In an antiferromagnet, neighbouring spins prefer to point in opposite ways. If this up-down pattern persists over any distance, the magnet is ordered. Yet the ground state of a finite cluster is a singlet: its total spin is zero and it favours no direction. To make the pattern point somewhere, the singlet must be mixed with states of higher spin, beginning with the lowest triplet (total spin 1). In an ordered magnet of $N$ spins, this triplet therefore sinks towards the singlet at least as fast as $1/N$.

Many people expect the reverse to hold too: find a gap shrinking as $1/N$, and you have found order. Test this on two magnets with coupling strength $J$. At absolute zero the infinite square lattice is ordered; the infinite chain, approached by ever larger rings, is not.

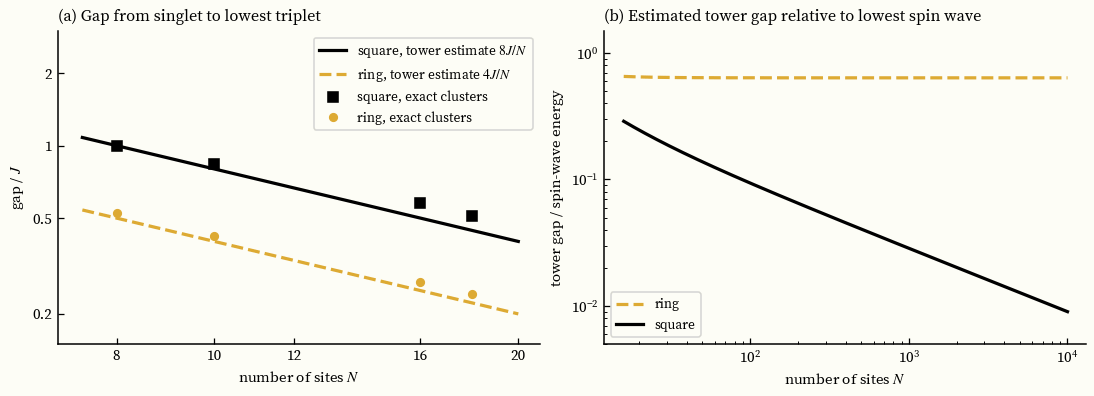

The lines in (a) are exact $1/N$ laws; the points are exact energies of small clusters. Compare how each set of points keeps to its line from left to right. The magnet that obeys $1/N$ more faithfully is the one without order.

What separates the two is a comparison with the spin wave, a ripple running through the pattern. Its lowest energy is roughly proportional to 1/(longest wavelength). A ring has length $N$, so this energy also falls as $1/N$: for large $N$ it is about $2\pi J/N$. Divide the estimated gap $4J/N$ by it and $N$ cancels, leaving $2/\pi$. Find that number in (b).

A square has side $\sqrt N$, so its spin-wave energy falls only as $1/\sqrt N$, and the ratio must fall as $1/\sqrt N$ too. Check this on the black curve between $N=10^2$ and $10^4$.

Both curves in (b) are simple estimates. Corrections roughly double the black one but keep its fall, while for the ring the spin-wave picture itself borrows an order that isn't there. The mark of order to look for is a gap that vanishes *faster than the spin-wave energy*.